Dear colleague,

Take your hydrogen source as a slab of width $l=$ 10~cm between two absorbing walls, filled at $p=$ 2~mTorr. Make one change at a time:

\begin{itemize}
\item[(a)] reduce the gap to 7.5~cm;
\item[(b)] reduce the pressure to 1.5~mTorr;
\item[(c)] replace hydrogen by deuterium;
\item[(d)] double the absorbed power.
\end{itemize}

Which changes raise the electron temperature, which raise the ionization frequency, and which alter the ratio of edge density to centre density?

\section*{The free-fall solution}

The premises are these. Ions start at rest, make no collisions, and are described at each position by one velocity $u$, without ion pressure. Electrons are isothermal and obey the Boltzmann relation; $T$ denotes $k_BT_e$, an energy. Each electron ionizes at a frequency $\nu_{iz}$ that is the same everywhere and does not depend on density. The plasma is quasineutral, and the sheaths have zero thickness compared with $l$. The midplane is $x=0$, where $u=0$ and $n=n_0$.

With ion mass $m$ and electric field $\mathcal{E}$, particle and momentum balance read
\begin{equation}
\frac{d(nu)}{dx}=\nu_{iz}n,\qquad
\frac{d(mnu^2)}{dx}=en\mathcal{E}=-T\frac{dn}{dx}.
\end{equation}
New ions add no momentum, so the second balance has no source term. It integrates to $mnu^2+nT=n_0T$. With $u_B=\sqrt{T/m}$ and $M=u/u_B$,
\begin{equation}
\frac{n}{n_0}=\frac{1}{1+M^2}.
\end{equation}
Inserting this in the particle balance gives
\begin{equation}
\frac{1-M^2}{1+M^2}\,\frac{dM}{dx}=\frac{\nu_{iz}}{u_B}
\quad\Longrightarrow\quad
\frac{\nu_{iz}x}{u_B}=2\arctan M-M.
\end{equation}
The right-hand side rises with $M$ up to $M=1$ and then falls, so the flow that starts at the midplane cannot pass $M=1$. The Bohm criterion for cold ions demands $M\ge 1$ at the sheath edge. Together they put the edge at $M=1$, $x=l/2$:
\begin{equation}
\frac{n_s}{n_0}=\frac12,\qquad
\nu_{iz}=(\pi-2)\,\frac{u_B}{l}.
\end{equation}
The second relation says that ionization must keep pace with the loss of ions to the walls.

\section*{Prediction by reasoning}

The density ratio contains no gap, pressure, mass or power. It stays at 1/2 in all four cases.

For the temperature, compare production with loss. Let $\nu_{iz}$ be proportional to pressure and rise steeply with $T$, while $u_B$ rises as $\sqrt T$.

(a) A smaller gap empties faster. Ionization must speed up, so $T$ rises.

(b) A lower pressure offers each electron fewer molecules. Each molecule must be ionized at a higher rate, so $T$ rises again. Production over loss contains pressure and gap as the product $pl$, and both changes reduce that product by one quarter. The two temperatures must therefore be equal.

The ionization frequencies differ. In (b) the gap is unchanged, and $\nu_{iz}$ follows $u_B$. It goes \emph{up} although gas has been removed, because the hotter electrons drive the ions out faster. In (a) the factor $1/l$ acts as well, so the rise is larger.

(c) Heavier ions leave more slowly. Less ionization suffices, and both $T$ and $\nu_{iz}$ fall.

(d) Density has cancelled from the balance, so power cannot alter $T$ or $\nu_{iz}$. Let each electron--ion pair cost an energy $\varepsilon$ that, for a given gas, depends on $T$ alone. The two walls together receive $2(n_0/2)u_B=n_0u_B$ pairs per unit area and time, so the absorbed power per unit area of the slab is $S=n_0u_B\varepsilon$. Doubling $S$ doubles $n_0$, and with it the edge density and the wall flux.

\section*{Prediction by calculation}

For the size of the effects I use a model ionization law,
\begin{equation}
\nu_{iz}=a\,p\,e^{-E_i/T},
\end{equation}
with assumed values $a=$ 1~$\mu$s$^{-1}$\,mTorr$^{-1}$ and $E_i=$ 15~eV. The only ion is assumed to be H$_2^+$, of mass 2.016~amu, or D$_2^+$, of mass 4.028~amu. Both gases are assigned the same $a$ and $E_i$, so that (c) changes the ion mass alone. The numbers below belong to this model.

Put $t=T/E_i$. Production equals loss when
\begin{equation}
\frac{e^{-1/t}}{\sqrt t}=C,\qquad
C=\frac{\pi-2}{a\,p\,l}\sqrt{\frac{E_i}{m}}.
\end{equation}
The left-hand side rises for $t<2$ and falls for $t>2$; I take the root below 2. The original source has $C=$ 0.153 and $t=$ 0.436.

Taking logarithms and differentiating gives $(1/t-1/2)\,d\ln t=d\ln C$. Since $C$ varies as $1/(pl\sqrt m)$, small changes obey
\begin{equation}
d\ln T=-\frac{2t}{2-t}\,d\ln(pl)-\frac{t}{2-t}\,d\ln m.
\end{equation}
Substitution in $\nu_{iz}\propto\sqrt{T/m}/l$ yields
\begin{equation}
d\ln\nu_{iz}=-\frac{t}{2-t}\,d\ln p-\frac{2}{2-t}\,d\ln l-\frac{1}{2-t}\,d\ln m.
\end{equation}
For $t<2$ every coefficient has the sign found by reasoning.

At the original operating point, $T$ varies locally as $pl$ to the power −0.558. Extending this power law to the full change in (a) or (b) predicts 7.68~eV. Solving the balance itself gives 7.83~eV. The power law falls short because its exponent grows in magnitude as $T$ rises. For deuterium it predicts 5.39~eV, against 5.50~eV from the balance: here the exponent shrinks on the way down, and the power law overstates the fall.

Where does production meet loss after each single change? The plot shows the model ionization frequency $a\,p\,e^{-E_i/T}$ and the loss frequency $(\pi-2)u_B/l$ against $T$, with $a=$ 1 $\mu$s$^{-1}$ mTorr$^{-1}$ and $E_i=$ 15 eV held fixed. From the original crossing at 2 mTorr and 10 cm in hydrogen, the smaller gap (a) and the lower pressure (b) lead to crossings on the same vertical line, with (a) at the higher frequency, while deuterium (c) moves the crossing down and to the left.

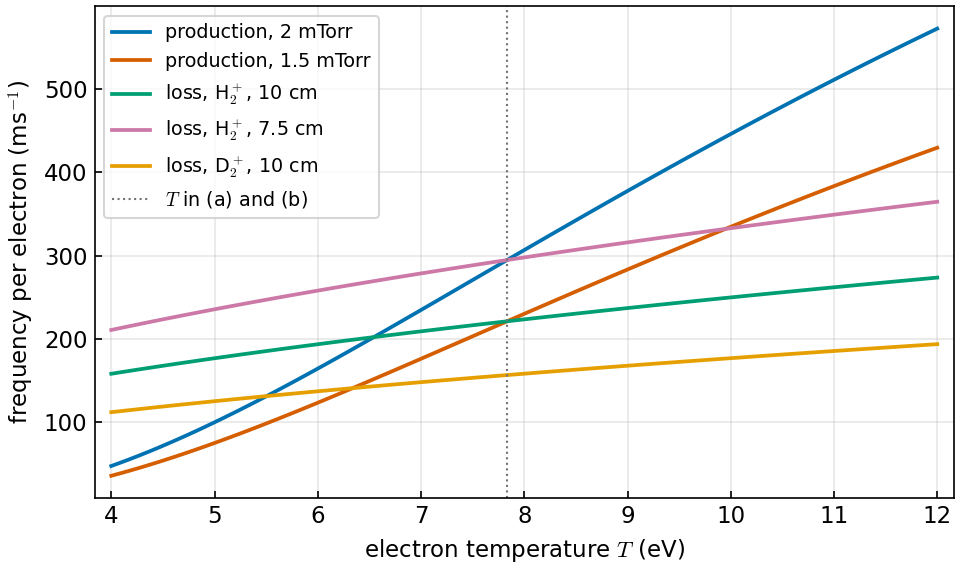

The full solutions are:

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $T$ (eV) & $u_B$ (km/s) & $\nu_{iz}$ (ms$^{-1}$) & $n_s/n_0$\\
\hline
Original & 6.54 & 17.7 & 202 & 1/2\\
(a) smaller gap & 7.83 & 19.4 & 295 & 1/2\\
(b) lower pressure & 7.83 & 19.4 & 221 & 1/2\\
(c) deuterium & 5.50 & 11.5 & 131 & 1/2\\
(d) double power & 6.54 & 17.7 & 202 & 1/2\\
\hline
\end{tabular}
\end{center}

Changes (a) and (b) each raise $T$ by 19.7\%. The ionization frequency rises by 45.9\% in (a) and by 9.42\% in (b). Deuterium lowers $T$ by 15.9\% and $\nu_{iz}$ by 35.1\%.

The directed ion energy at the sheath edge is $mu_B^2/2=T/2$, and the potential drop from centre to edge is $(T/e)\ln 2$. Both must rise by the same percentage as $T$ in (a) and (b), fall with it in (c), and stay fixed in (d). At fixed centre density the wall flux $n_0u_B/2$ follows $u_B$: it rises by 9.42\% in (a) and (b), and falls by 35.1\% in (c).